# Appendix: Surface tension, contact angle and diameter from the trapping energies of a particle at a bath surface

## 1. Premises and conventions

A hydrogen-terminated silicon particle sits at the surface of a dilute HF bath. The model treats it as a smooth, rigid sphere of radius $R$. The liquid–air surface has tension $\gamma$ and stays flat outside the waterline, the circle in which it meets the sphere. The contact angle $t$ is measured through the liquid, with $0<t<\pi$. Temperature is constant. Gravity, electric charge, line tension and contact-angle hysteresis are omitted.

The height $z$ of the sphere's centre is counted upward from the flat surface, so a sphere that cuts the surface has $-R<z<R$. Let $\gamma_{SA}$ and $\gamma_{SL}$ be the free energies per area of the solid–air and solid–liquid surfaces. Young's law gives

$$\gamma_{SA}-\gamma_{SL}=\gamma\cos t .$$

Two works are defined from the equilibrium position: $W_L$ is the reversible work that takes the sphere wholly into the liquid, and $W_A$ is the reversible work that takes it wholly into the air. The unknowns are $\gamma$, $t$ and $R$.

## 2. Free energy of the sphere at the surface

The zero of free energy is the sphere wholly in the liquid. Raising its centre to height $z$ has two effects:

- A cap of height $R+z$ and area $2\pi R(R+z)$ becomes dry. This changes the free energy by $2\pi R(R+z)\,\gamma\cos t$.
- The sphere replaces a disc of liquid–air surface of area $\pi(R^2-z^2)$. This changes the free energy by $-\pi(R^2-z^2)\,\gamma$.

The pressures on both sides of a flat surface are equal, so the displaced volumes add no net work. The sum is

$$G(z)=\gamma\left[2\pi R(R+z)\cos t-\pi(R^2-z^2)\right].$$

Completing the square gives

$$G(z)=\pi\gamma\left[(z+R\cos t)^2-R^2(1-\cos t)^2\right].$$

The minimum lies at $z_0=-R\cos t$. This position also satisfies Young's law at the waterline: if the waterline lies at polar angle $\alpha$ from the top of the sphere, then $z+R\cos\alpha=0$, and the angle through the liquid is $\alpha$. At $z_0$ it follows that $\alpha=t$.

The sphere is just submerged at $z=-R$, where $G=0$. It is just clear of the liquid at $z=R$, where $G=4\pi R^2\gamma\cos t$. Subtracting $G(z_0)$ from these two values gives

$$W_L=\pi R^2\gamma(1-\cos t)^2,\qquad W_A=\pi R^2\gamma(1+\cos t)^2 .$$

Both works are positive for $0<t<\pi$, so the surface position has a lower free energy than either detached state.

## 3. The same energies in terms of lengths

At equilibrium the sphere protrudes into the air by $h$ and reaches into the liquid by $d$:

$$h=R(1-\cos t),\qquad d=R(1+\cos t),\qquad h+d=2R .$$

The trapping energies become

$$W_L=\pi\gamma h^2,\qquad W_A=\pi\gamma d^2 .$$

The waterline has radius $r=R\sin t$, and therefore $r^2=hd$.

The energies alone do not determine all three unknowns. Adding their square roots yields

$$\left(\sqrt{W_L}+\sqrt{W_A}\right)^2=4\pi\gamma R^2,$$

which contains $\gamma$ and $R$ in the product $\gamma R^2$. Adding one length, here $h$, separates them.

## 4. Data

The following readings are made for the exercise and rounded. Their errors are taken as independent, and the last column gives standard uncertainties.

| Quantity | Reading | Uncertainty |
|---|---:|---:|
| Work into the liquid, $W_L$ | 4360 eV | 90 eV |
| Work into the air, $W_A$ | 12600 eV | 250 eV |
| Protrusion into the air, $h$ | 55.5 nm | 0.6 nm |
| Waterline radius, $r$ | 72.9 nm | 0.8 nm |

The temperature is 298 K. The first three readings determine the unknowns. The fourth is kept for a test.

## 5. Inversion

Define the positive number

$$q=\sqrt{\frac{W_A}{W_L}}=\frac{d}{h}=\frac{1+\cos t}{1-\cos t}=\cot^2\frac t2 .$$

Solving for the contact angle gives

$$\cos t=\frac{q-1}{q+1},\qquad t=2\arctan\left[\left(\frac{W_L}{W_A}\right)^{1/4}\right].$$

The protrusion then supplies the other two parameters:

$$R=\frac{h(1+q)}2,\qquad \gamma=\frac{W_L}{\pi h^2}.$$

Every positive triple $(W_L,W_A,h)$ thus gives one positive $R$, one positive $\gamma$ and one angle between 0 and $\pi$.

The readings give $q=$ 1.700 and an immersed depth $d=$ 94.3 nm. The inferred parameters are

- contact angle: 75.0°;
- diameter $2R$: 149.8 nm;
- surface tension: 0.0722 N/m.

These are parameters of the model inferred from the constructed readings.

## 6. How errors in the data carry through

Let $u_L$, $u_A$ and $u_h$ be the relative standard uncertainties of $W_L$, $W_A$ and $h$. Small changes of the data are followed to first order.

**Contact angle.** Taking the logarithm of $\tan(t/2)=(W_L/W_A)^{1/4}$ and differentiating gives

$$\frac{\delta t}{\sin t}=\frac14\left(\frac{\delta W_L}{W_L}-\frac{\delta W_A}{W_A}\right),$$

with $\delta t$ in radians. Independent errors add in quadrature:

$$\sigma_t=\frac{\sin t}{4}\sqrt{u_L^2+u_A^2}.$$

**Surface tension.** From $\gamma=W_L/(\pi h^2)$,

$$\frac{\delta\gamma}{\gamma}=\frac{\delta W_L}{W_L}-2\frac{\delta h}{h},\qquad
\frac{\sigma_\gamma}{\gamma}=\sqrt{u_L^2+4u_h^2}.$$

**Radius.** Differentiating $\ln R=\ln h+\ln(1+q)-\ln2$ and using $q/(1+q)=(1+\cos t)/2$ gives

$$\frac{\delta R}{R}=\frac{\delta h}{h}+\frac{1+\cos t}{4}\left(\frac{\delta W_A}{W_A}-\frac{\delta W_L}{W_L}\right),$$

$$\frac{\sigma_R}{R}=\sqrt{u_h^2+\left(\frac{1+\cos t}{4}\right)^2(u_L^2+u_A^2)}.$$

With the readings inserted, the results are:

| Parameter | Inferred value | Standard uncertainty |
|---|---:|---:|
| $t$ | 75.0° | 0.40° |
| $2R$ | 149.8 nm | 2.1 nm |
| $\gamma$ | 0.0722 N/m | 0.0022 N/m |

The protrusion contributes more than half of the variance of both $R$ and $\gamma$.

**Size of the second-order term for the angle.** Put $x=\ln(W_L/W_A)$, so that $t=2\arctan e^{x/4}$. Then

$$\frac{dt}{dx}=\frac{\sin t}{4},\qquad \frac{d^2t}{dx^2}=\frac{\sin t\cos t}{16}.$$

For a change $\delta x$, the second-order term divided by the first-order term is $(\delta x/8)\cos t$. With $\delta x=\sqrt{u_L^2+u_A^2}$ this ratio is 9.3 × 10⁻⁴.

**Common scale errors.** If both energies carry the same factor $k$, then $q$, $t$ and $R$ stay unchanged, while $\gamma$ acquires the factor $k$. If $h$ carries a factor $k$, then $t$ stays unchanged, $R$ acquires the factor $k$, and $\gamma$ acquires the factor $k^{-2}$.

## 7. Correlation of the inferred parameters

The errors of $\gamma$ and $R$ share $W_L$ and $h$. Their relative covariance is

$$C_{\gamma R}=-2u_h^2-\frac{1+\cos t}{4}u_L^2,$$

which is negative. It matters when the parameters are used to recalculate an energy. Let $E=\pi\gamma R^2$. The first-order changes combine to

$$\frac{\delta E}{E}=\frac{1-\cos t}{2}\frac{\delta W_L}{W_L}+\frac{1+\cos t}{2}\frac{\delta W_A}{W_A}.$$

The error of $h$ has cancelled. The relative uncertainty of $E$ is therefore

$$u_E=\sqrt{\left(\frac{1-\cos t}{2}\right)^2u_L^2+\left(\frac{1+\cos t}{2}\right)^2u_A^2},$$

with the value 0.0146. Treating $\gamma$ and $R$ as independent would give 0.0411 instead.

## 8. Test with the waterline radius

From $r^2=hd$ and $d=qh$, the first three readings predict

$$r_p=h\left(\frac{W_A}{W_L}\right)^{1/4}.$$

The prediction is 72.4 nm. The difference $r-r_p$ is 0.54 nm, and its standard uncertainty follows from

$$\sigma_\Delta^2=\sigma_r^2+r_p^2\left[u_h^2+\frac{u_L^2+u_A^2}{16}\right],$$

which gives $\sigma_\Delta=$ 1.2 nm. The difference is smaller than one standard uncertainty, so the fourth reading agrees with the model at that level. The test is independent of $\gamma$: it compares the ratio of two energies with the shape of a sphere cut by a plane.

## 9. Consequences for immersion and withdrawal

The inferred angle is smaller than $\pi/2$, so $W_L<W_A$ and entry into the liquid needs less work than entry into the air. At the stated temperature,

- $W_L/(k_BT)=$ 1.70 × 10⁵;
- $W_A/(k_BT)=$ 4.91 × 10⁵.

In classical thermal equilibrium the probability density of the centre height is proportional to $e^{-G(z)/(k_BT)}$. The density at the just-submerged position, divided by that at the minimum, is $e^{-W_L/(k_BT)}$. The decimal logarithm of this ratio is −7.37 × 10⁴. The surface position is therefore strongly favoured over the just-submerged one.

The climb from the minimum to the just-submerged position, $z=-R$, is lower than the climb to the just-clear position, $z=R$: 4360 eV against 12600 eV. The plot shows $G(z)-G(z_0)$ against $z/R$, with the inferred values $\gamma=$ 0.0722 N/m, $t=$ 75.0° and $2R=$ 149.8 nm held fixed. The minimum lies at $z_0/R=$ −0.259, so the centre rests below the flat surface and closer to the submerged end.

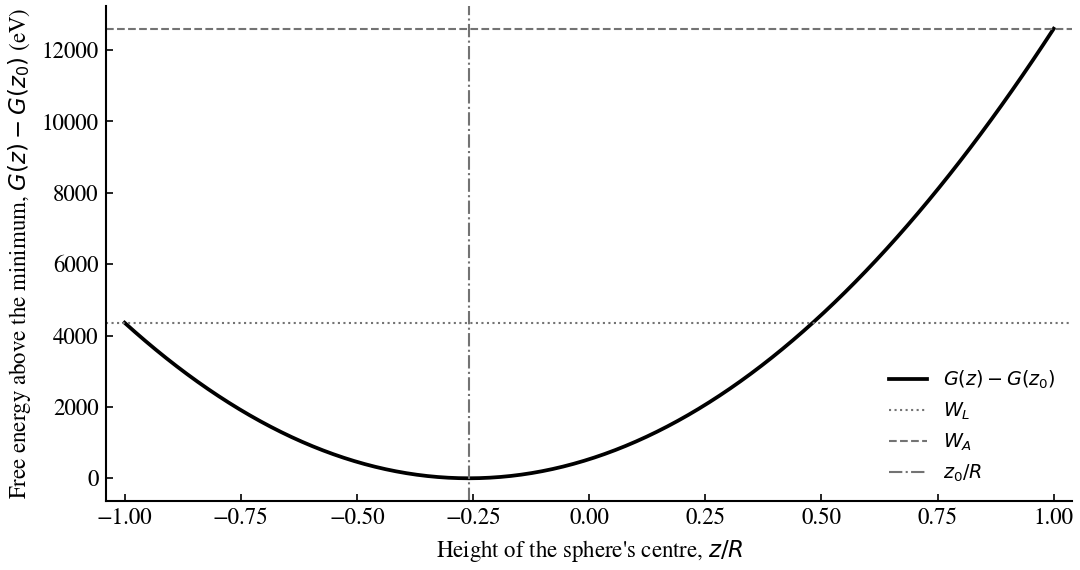

The trapped sphere occupies the heights from $-d$ to $h$, an interval that contains the bath surface. A wafer entering or leaving the bath crosses this same level. A particle that remains trapped can therefore meet the wafer during either motion if it lies in the wafer's path. Whether it then stays on the wafer depends on the particle–wafer interaction, which $G(z)$ does not contain.

## 10. Recovery of the generating parameters

The readings were generated from a diameter of 150 nm, a contact angle of 75° and an assumed surface tension of 0.072 N/m. They were then shifted by less than their stated uncertainties and rounded. Each of the three inferred parameters differs from its generating value by less than its own standard uncertainty.